# Intrinsic quality factor of a ring from linewidth and dip depth

**Student:** My silicon nitride ring has a loaded quality factor of 5 × 10⁶ and a transmission dip of 3 dB. I want the propagation loss. Why can't I convert the linewidth into a loss and be done?

**Lecturer:** Because light leaves the ring by two routes: it is lost on the way round, or it couples back into the bus waveguide. Two unknowns need two readings, and the depth of the dip is the second one.

## Problem 1. The transmission of the ring

**Lecturer:** A ring of circumference $L$ is coupled to a single bus waveguide. Take these premises.

- The system is linear. Fields vary as $e^{-i\omega t}$, and the squared modulus of an amplitude is a power.
- One mode circulates in one direction, with no backscattering.
- A round trip multiplies the amplitude by $ae^{i\varphi}$, with $a=e^{-\alpha L/2}$ and $\varphi=\beta L$. Here $\beta$ is the propagation constant and $\alpha$ is the attenuation coefficient of the **power**, averaged over the ring.
- The coupler is pointlike and lossless. It passes an amplitude straight on with the factor $r$ and across with the factor $i\kappa$, where $r$ and $\kappa$ are real and $r^2+\kappa^2=1$.
- Both $a$ and $r$ lie strictly between 0 and 1 and do not depend on frequency.

Find the fraction $T$ of the input power that continues along the bus, and account for the rest.

### Solution

**Student:** I call the bus amplitudes $A$ before the coupler and $B$ behind it. In the ring, $C$ leaves the coupler and $C'$ returns to it. Then

$$B=rA+i\kappa C',\qquad C=i\kappa A+rC',\qquad C'=ae^{i\varphi}C .$$

But I distrust the factor $i$. Why not drop it?

**Lecturer:** Add $|B|^2$ and $|C|^2$. With the $i$, the two interference terms cancel and the sum is $|A|^2+|C'|^2$. Without it they add, and the coupler would create or destroy power.

**Student:** Then I keep it. The last two equations give $C=i\kappa A/(1-rae^{i\varphi})$. I put that into the first and use $\kappa^2=1-r^2$:

$$H\equiv\frac BA=r-\frac{\kappa^2ae^{i\varphi}}{1-rae^{i\varphi}}=\frac{r-ae^{i\varphi}}{1-rae^{i\varphi}} .\tag{1}$$

With $\cos\varphi=1-2\sin^2(\varphi/2)$, the power transmission is

$$T=|H|^2=\frac{(r-a)^2+4ra\sin^2(\varphi/2)}{(1-ra)^2+4ra\sin^2(\varphi/2)} .\tag{2}$$

**Lecturer:** Subtract this from 1. Since $(1-ra)^2-(r-a)^2=(1-r^2)(1-a^2)$, you get

$$1-T=(1-a^2)\,\frac{|C|^2}{|A|^2} .$$

The power missing from the bus equals the circulating power times the fraction lost in one round trip.

## Problem 2. Depth and width of the dip

**Lecturer:** Write $a=e^{-x}$ and $r=e^{-y}$, so that $x=\alpha L/2$ measures the loss and $y$ the coupling. Define

$$u=\frac{x+y}{2},\qquad v=\frac{x-y}{2} .$$

Find the minimum transmission $T_{\min}$ and the full width $\Delta\varphi$ of the dip at half depth, that is, at $T=(1+T_{\min})/2$. Assume $\sinh u<1$.

### Solution

**Student:** I have $ra=e^{-2u}$, $1-ra=2e^{-u}\sinh u$ and $r-a=2e^{-u}\sinh v$. Dividing the numerator and denominator of (2) by $4ra$ gives

$$T=\frac{\sinh^2v+\sin^2(\varphi/2)}{\sinh^2u+\sin^2(\varphi/2)},\qquad 1-T=\frac{\sinh x\,\sinh y}{\sinh^2u+\sin^2(\varphi/2)} ,\tag{3}$$

where I used $\sinh^2u-\sinh^2v=\sinh(u+v)\sinh(u-v)$. The dip is deepest when $\varphi$ is a multiple of $2\pi$. From now on I measure $\varphi$ from one such resonance.

**Lecturer:** On resonance $H$ is real. Give that value a name, sign included:

$$s\equiv H(0)=\frac{r-a}{1-ra}=\frac{\sinh v}{\sinh u},\qquad T_{\min}=s^2 .\tag{4}$$

Because $|v|<u$, we have $-1<s<1$. We call the ring **undercoupled** if $y<x$, which makes $s$ positive, and **overcoupled** if $y>x$, which makes $s$ negative. At **critical coupling**, $y=x$, the transmission on resonance vanishes.

**Student:** For the width I expect trouble. The half-depth level moves with $T_{\min}$, so the width should depend on $v$ too.

**Lecturer:** Look at $1-T$ in (3). Its numerator contains no $\varphi$, so it falls to half its peak value where the denominator doubles. That happens at $\sin(\varphi/2)=\pm\sinh u$, and $v$ does not enter:

$$\Delta\varphi=4\arcsin(\sinh u) .\tag{5}$$

The width fixes the sum of $x$ and $y$. The depth then fixes the magnitude of their difference.

## Problem 3. Quality factors and the attenuation coefficient

**Lecturer:** Let the resonance lie at the angular frequency $\omega_0$, with vacuum wavelength $\lambda=2\pi c/\omega_0$, where $c$ is the speed of light in vacuum. Add the premise that $\beta$ is linear in $\omega$ over the frequency range considered. Convert (5) into a frequency width. Then find the rates at which loss and coupling drain the stored energy, and relate the first of them to $\alpha$.

### Solution

**Student:** With the detuning $\delta=\omega-\omega_0$, the phase is $\varphi=\tau\delta$, where $\tau=L\,d\beta/d\omega$. The effective index is defined by $\beta=n_{\rm eff}\,\omega/c$, so I would put $\tau=n_{\rm eff}L/c$.

**Lecturer:** That leaves out the frequency dependence of $n_{\rm eff}$. Differentiate the whole product:

$$\tau=\frac{n_gL}{c},\qquad n_g=n_{\rm eff}+\omega\,\frac{dn_{\rm eff}}{d\omega} .$$

The effective index fixes where a resonance lies, and the group index $n_g$ fixes how fast the phase runs through it. The full width in angular frequency is $\Delta\omega=\Delta\varphi/\tau$. We define the loaded quality factor and the finesse by

$$Q_L=\frac{\omega_0}{\Delta\omega}=\frac{\omega_0\tau}{\Delta\varphi},\qquad \mathcal F=\frac{2\pi}{\Delta\varphi} .\tag{6}$$

Neighbouring resonances are $2\pi$ apart in phase, so their spacing in ordinary frequency, the free spectral range, is $1/\tau$.

**Student:** So far everything is a steady state. Where does a decay rate come from?

**Lecturer:** A round trip multiplies each spectral component $e^{-i\delta t}$ of the envelope by $e^{i\delta\tau}$, which turns it into $e^{-i\delta(t-\tau)}$. The envelope is therefore delayed by $\tau$. Switch off the input. In each interval $\tau$ the stored energy is then multiplied by $a^2r^2=e^{-2x}e^{-2y}$. This defines two energy decay rates, and with them the intrinsic and the coupling quality factor:

$$\gamma_i=\frac{2x}{\tau},\qquad \gamma_c=\frac{2y}{\tau},\qquad Q_i=\frac{\omega_0}{\gamma_i},\qquad Q_c=\frac{\omega_0}{\gamma_c} .\tag{7}$$

**Student:** Then $\gamma_i=\alpha L/\tau=\alpha c/n_g$, and the circumference cancels. Solving for $\alpha$,

$$\alpha=\frac{n_g\,\omega_0}{c\,Q_i}=\frac{2\pi n_g}{\lambda\,Q_i} .\tag{8}$$

Over a length $\ell$ the power falls by $10\log_{10}e^{\alpha\ell}$ decibels, so the loss in decibels per length is $10\,\alpha/\ln10$. But suppose my ring has one bad spot. Does (8) still give the loss of the waveguide?

**Lecturer:** It gives the average over the ring. A spot that passes a fraction $\eta$ of the power, without reflecting any, multiplies $a^2$ by $\eta$ and so adds $-(\ln\eta)/L$ to $\alpha$. Equation (2) contains the loss through $a$, so the spectrum cannot separate a localized loss from a distributed one.

## Problem 4. The intrinsic quality factor from the two readings

**Lecturer:** Now take the narrow-line limit: $x$, $y$ and $|\varphi|$ are all small compared with 1. Find the line shape to leading order, and express $Q_i$ and $Q_c$ through $Q_L$ and $T_{\min}$.

### Solution

**Student:** To first order, the numerator of (1) is $x-y-i\varphi$ and the denominator is $x+y-i\varphi$. I multiply both by $2/\tau$ and use (7):

$$H=\frac{\gamma_i-\gamma_c-2i\delta}{\gamma_i+\gamma_c-2i\delta} .$$

With the total rate $\gamma=\gamma_i+\gamma_c$ and the scaled detuning $z=2\delta/\gamma$, this becomes

$$H=\frac{s-iz}{1-iz},\qquad T=\frac{s^2+z^2}{1+z^2},\qquad s=\frac{\gamma_i-\gamma_c}{\gamma_i+\gamma_c} .\tag{9}$$

The dip $1-T=(1-s^2)/(1+z^2)$ is a Lorentzian with its half-depth points at $z=\pm1$. Hence $\Delta\omega=\gamma$, and

$$\frac1{Q_L}=\frac1{Q_i}+\frac1{Q_c} .\tag{10}$$

Now I see a shortcut. If a dip removes half the power, then loss takes half and coupling takes half. The rates are equal and $Q_i=2Q_L$.

**Lecturer:** Put equal rates into (9). You get $s=0$, a dip that removes all the power. The output is a sum of two amplitudes, the wave that passes the coupler and the wave that leaks out of the ring, and at equal rates they cancel. The fraction removed on resonance is

$$1-T_{\min}=\frac{4\gamma_i\gamma_c}{\gamma^2} ,$$

and your shortcut mistakes this for the branching ratio $\gamma_i/\gamma$.

**Student:** Then I should work with the amplitude. From (9), $1+s=2\gamma_i/\gamma$ and $1-s=2\gamma_c/\gamma$. Since $\gamma_i/\gamma=Q_L/Q_i$ and $\gamma_c/\gamma=Q_L/Q_c$,

$$Q_i=\frac{2Q_L}{1+s},\qquad Q_c=\frac{2Q_L}{1-s} .\tag{11}$$

The power reading gives $s=\pm\sqrt{T_{\min}}$, with the sign set by the coupling regime:

$$\boxed{\;Q_i=\frac{2Q_L}{1+\sqrt{T_{\min}}}\ \ \text{(undercoupled)},\qquad Q_i=\frac{2Q_L}{1-\sqrt{T_{\min}}}\ \ \text{(overcoupled)}\;}\tag{12}$$

**Lecturer:** At critical coupling both expressions give $2Q_L$. For an undercoupled ring $Q_i$ lies between $Q_L$ and $2Q_L$, and for an overcoupled ring it exceeds $2Q_L$. If you do not know the regime, the undercoupled expression is a lower bound on $Q_i$, and through (8) it gives an upper bound on $\alpha$.

Equation (12) gives two values of $Q_i$ for one pair of readings, and the plot shows both against the dip depth $D=-10\log_{10}T_{\min}$, with $Q_L$ held at your 5 × 10⁶. For a deep dip the two branches close in on $2Q_L$, while for a shallow one the undercoupled branch falls towards $Q_L$ and the overcoupled branch grows without bound. At your depth of 3 dB they differ by a factor of 5.85.

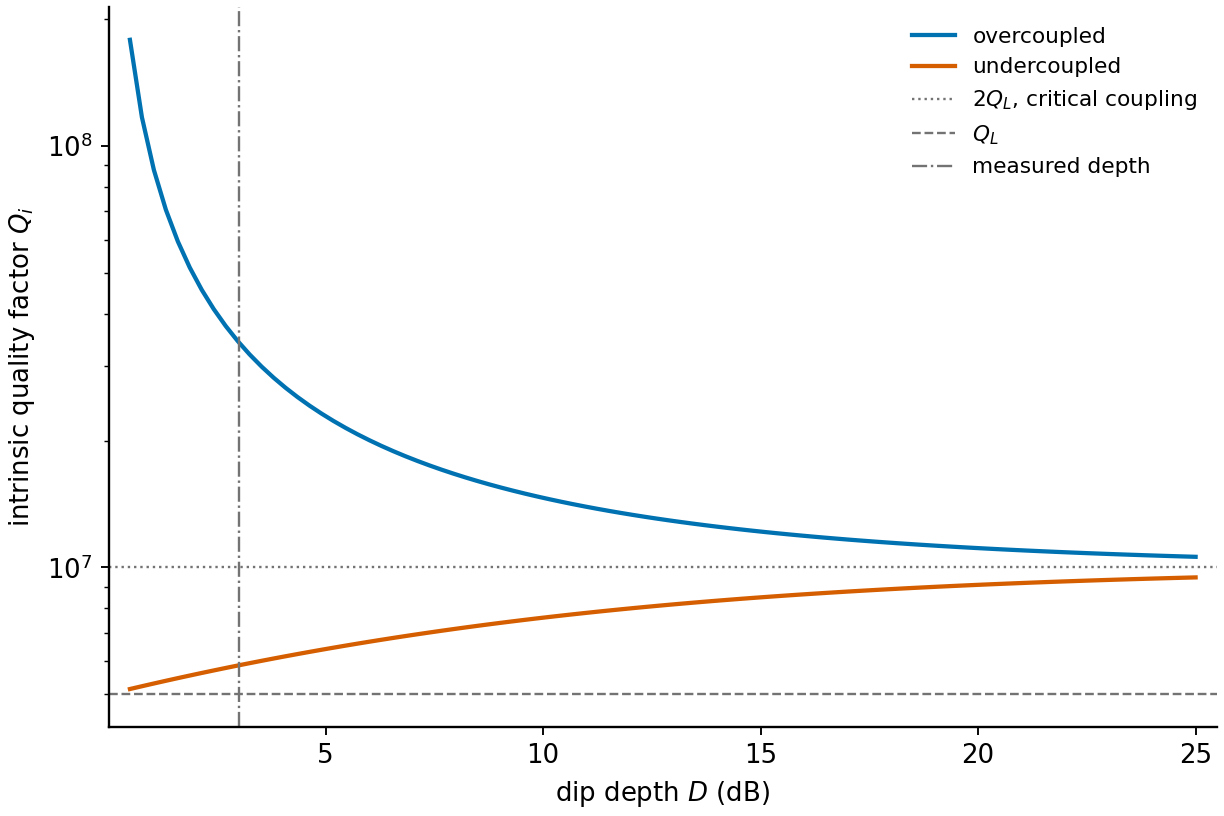

## Problem 5. The error of the narrow-line limit

**Student:** I object to the overcoupled expression. For a shallow dip its denominator is a small difference, and you discarded higher orders on the way. They could be as large as what you kept.

**Lecturer:** Then invert (4) and (5) without expanding them. Find the leading correction to (11) in powers of $\varepsilon=\Delta\varphi/4=\pi/(2\mathcal F)$, and see whether it grows as $s$ approaches $-1$.

### Solution

**Student:** Equation (5) says $\sinh u=\sin\varepsilon$, and then (4) says $\sinh v=s\sin\varepsilon$. Since $x=u+v$,

$$x=\operatorname{arsinh}(\sin\varepsilon)+\operatorname{arsinh}(s\sin\varepsilon) .$$

From (6) and (7), $Q_L=\omega_0\tau/(4\varepsilon)$ and $Q_i=\omega_0\tau/(2x)$. Therefore

$$Q_i=\frac{2Q_L\,\varepsilon}{\operatorname{arsinh}(\sin\varepsilon)+\operatorname{arsinh}(s\sin\varepsilon)} .\tag{13}$$

I expand with $\sin\varepsilon=\varepsilon-\varepsilon^3/6+\dots$ and $\operatorname{arsinh}w=w-w^3/6+\dots$ and find

$$x=(1+s)\,\varepsilon-\frac{2+s+s^3}{6}\,\varepsilon^3+O(\varepsilon^5) .$$

There is my worry: the first term vanishes at $s=-1$.

**Lecturer:** So does the second, because $2+s+s^3=(1+s)(2-s+s^2)$. The small factor comes out of both:

$$Q_i=\frac{2Q_L}{1+s}\left[1+\frac{2-s+s^2}{6}\,\varepsilon^2+O(\varepsilon^4)\right] .\tag{14}$$

For $-1<s<1$ the difference $4-(2-s+s^2)=(2-s)(1+s)$ is positive. The leading relative correction is therefore below $2\varepsilon^2/3$ for any depth and in either regime. The condition for (12) is a large finesse.

**Student:** One more objection. You normalize $T$ to the power entering the coupler, but I normalize to the level halfway between two dips.

**Lecturer:** Put $\varphi=\pi$ into (3):

$$1-T(\pi)=\frac{\sinh^2u-\sinh^2v}{\cosh^2u}<\sinh^2u=\sin^2\varepsilon<\varepsilon^2 .$$

Your reference level differs from mine by a fraction smaller than $\varepsilon^2$. Any frequency-independent loss in the bus before or behind the ring cancels in your ratio.

## Problem 6. Deciding between the two regimes

**Lecturer:** Show that the power spectrum of one resonance leaves the sign of $s$ open. Then, in the narrow-line limit and for $s\ne0$, find two measurements that determine it.

### Solution

**Student:** I don't believe the first claim. I have a whole curve, and a careful fit of its wings should tell the two cases apart.

**Lecturer:** Exchange $x$ and $y$. Then $u$ stays the same and $v$ changes sign. Equation (3) contains $v$ through $\sinh^2v$, so $T$ is unchanged at every frequency, wings included. Two rings with $Q_i$ and $Q_c$ interchanged have the same power spectrum.

**Student:** Then I switch off the laser and time the decay.

**Lecturer:** By Problem 3 the decay rate is $\gamma_i+\gamma_c$, which the exchange also leaves unchanged. You need something that depends on the sign of $s$, such as the phase $\theta=\arg H$.

**Student:** From (9), $\theta=\arg(s-iz)-\arg(1-iz)$, so

$$\frac{d\theta}{dz}=\frac1{1+z^2}-\frac{s}{s^2+z^2} .$$

Over all $z$, the first fraction integrates to $\pi$, and the second to $\pi$ times the sign of $s$. The net phase change across the line is zero for an undercoupled ring and $2\pi$ for an overcoupled one.

**Lecturer:** The slope at the centre is enough. By the argument of Problem 3, a pulse with a spectrum narrow enough for $H$ to have constant modulus and linear phase across it is delayed by $\tau_g=d\theta/d\omega$. With $dz/d\omega=2/\gamma$ and $\gamma=\omega_0/Q_L$, the delay on resonance is

$$\tau_g=-\frac{2Q_L}{\omega_0}\,\frac{1-s}{s} .\tag{15}$$

It is negative for an undercoupled ring and positive for an overcoupled one.

**Student:** A negative delay? Then the output would come before the input.

**Lecturer:** Expand (1) as a geometric series:

$$H=r-\kappa^2\sum_{n=1}^{\infty}r^{\,n-1}a^n e^{in\varphi} .$$

The output is the direct wave plus copies delayed by $n\tau$, so nothing leaves before it has entered. The copies are subtracted from the direct wave, and the negative $\tau_g$ describes the resulting shift of the pulse's peak.

**Student:** My detector measures power. What is the second method?

**Lecturer:** Change the coupling while the loss and the resonance frequency stay fixed. The first of equations (11) can be written

$$s=\frac{2Q_L}{Q_i}-1 .\tag{16}$$

Weaker coupling raises $Q_L$, by (10), and so raises $s$. If $s$ is positive, it moves away from zero and the dip becomes shallower. If $s$ is negative, it moves towards zero and the dip deepens until critical coupling is reached. If you use a second ring for this comparison, its having the same $Q_i$ is an additional premise.

## Problem 7. Reading a spectrum in decibels

**Lecturer:** Define the dip depth in decibels as $D=-10\log_{10}T_{\min}$, with $T_{\min}>0$. At what level must the linewidth be read? How does an error in $D$ affect $Q_i$ at fixed $Q_L$? Use the line shape (9).

### Solution

**Student:** The formula needs the amplitude, so I take $|s|=10^{-D/20}$. For the width I would go halfway down the plotted dip, to $D/2$.

**Lecturer:** Halfway down in decibels is $T=\sqrt{T_{\min}}=|s|$, the geometric mean of 1 and $T_{\min}$. Our width is defined at the arithmetic mean, which lies below the baseline by

$$D_{1/2}=-10\log_{10}\frac{1+T_{\min}}{2}\tag{17}$$

decibels. Work out what your choice would give.

**Student:** I set $(s^2+z^2)/(1+z^2)=|s|$. That gives $z^2(1-|s|)=|s|(1-|s|)$, so $z^2=|s|$ in place of $z^2=1$. My width would be too small by the factor $T_{\min}^{1/4}$. I would overestimate $Q_L$, and with it $Q_i$, by the factor $T_{\min}^{-1/4}$.

**Lecturer:** For the error in the depth, note that $ds/dD=-(\ln10/20)\,s$ for either sign of $s$. Differentiating the logarithm of (11) gives

$$\frac{d\ln Q_i}{dD}=\frac{\ln10}{20}\,\frac{s}{1+s} .\tag{18}$$

A deeper dip raises the undercoupled value of $Q_i$ and lowers the overcoupled one. The overcoupled value is the more sensitive, by the factor $(1+|s|)/(1-|s|)$.

## Problem 8. The silicon nitride ring

**Lecturer:** Your readings are $Q_L$ = 5 × 10⁶ and $D$ = 3 dB, at a vacuum wavelength of 1550 nm. Describe the ring by our model, with an assumed group index of 2.0 and an assumed radius of 100 µm. Check the narrow-line condition. Find $Q_i$, $Q_c$ and the loss in both regimes, the effect of a depth error of 0.1 dB, and the readings that would decide between the regimes.

### Solution

**Student:** The optical frequency is $c/\lambda$ = 193.4 THz. Dividing by $Q_L$ gives a linewidth of 38.7 MHz, and the energy decay time is $Q_L/\omega_0$ = 4.11 ns.

The circumference is 628 µm, so the round trip takes 4.19 ps and the free spectral range is 239 GHz. The finesse is 6170, which makes $\varepsilon$ = 2.55 × 10⁻⁴. The bound $2\varepsilon^2/3$ on the leading relative correction to (12) is 4.3 × 10⁻⁸, well below the last digit I shall quote.

The depth gives $T_{\min}$ = 0.501 and $\sqrt{T_{\min}}$ = 0.708.

**Lecturer:** By (17), the linewidth must have been read 1.25 dB below the baseline. Had you read it at half the depth in decibels, your quality factors would be too large by a factor of 1.19. Taking $Q_L$ as correctly read, evaluate both signs of $s$.

**Student:** I use (11) for the quality factors, (8) for the loss and (15) for the delay. The power coupling is $\kappa^2=1-e^{-2y}$, with $y=\omega_0\tau/(2Q_c)$ from (7).

| Quantity | Undercoupled | Overcoupled |
|---|---|---|
| $s$ | 0.708 | −0.708 |
| $Q_i$ | 5.85 × 10⁶ | 3.42 × 10⁷ |
| $Q_c$ | 3.42 × 10⁷ | 5.85 × 10⁶ |
| $\alpha$ in 1/m | 1.38 | 0.237 |
| Loss in dB/m | 6.01 | 1.03 |
| $\kappa^2$ | 1.49 × 10⁻⁴ | 8.70 × 10⁻⁴ |
| $\tau_g$ in ns | −3.39 | 19.9 |

The two quality factors change places between the columns, as Problem 6 requires. By (18), a dip deeper by 0.1 dB would, to first order, raise the undercoupled $Q_i$ by 0.48 % and lower the overcoupled one by 2.8 %.

The second column has a loss smaller by a factor of 5.85. It fits my data, so why shouldn't I quote it?

**Lecturer:** Because the first column fits the same data equally well. To choose, measure the sign of the delay, or weaken the coupling at fixed loss. Suppose you weaken it until $Q_L$ = 5.5 × 10⁶. Equation (16) then predicts a dip of 1.12 dB if the original ring was undercoupled, and of 3.37 dB if it was overcoupled. The first is shallower than your present dip and the second is deeper.

**Student:** And how much of the table depends on the two numbers we assumed?

**Lecturer:** Equation (12) contains neither, so the quality factors follow from your two readings and our premises. The radius enters the finesse and $\kappa^2$. The attenuation is proportional to the assumed group index, so the loss figures belong to the model ring.

If the ring is undercoupled, $Q_i$ = 5.85 × 10⁶ and the model's loss is 6.01 dB/m. If it is overcoupled, $Q_i$ = 3.42 × 10⁷ and the model's loss is 1.03 dB/m. Until the sign of $s$ is known, your readings establish that $Q_i$ is at least 5.85 × 10⁶.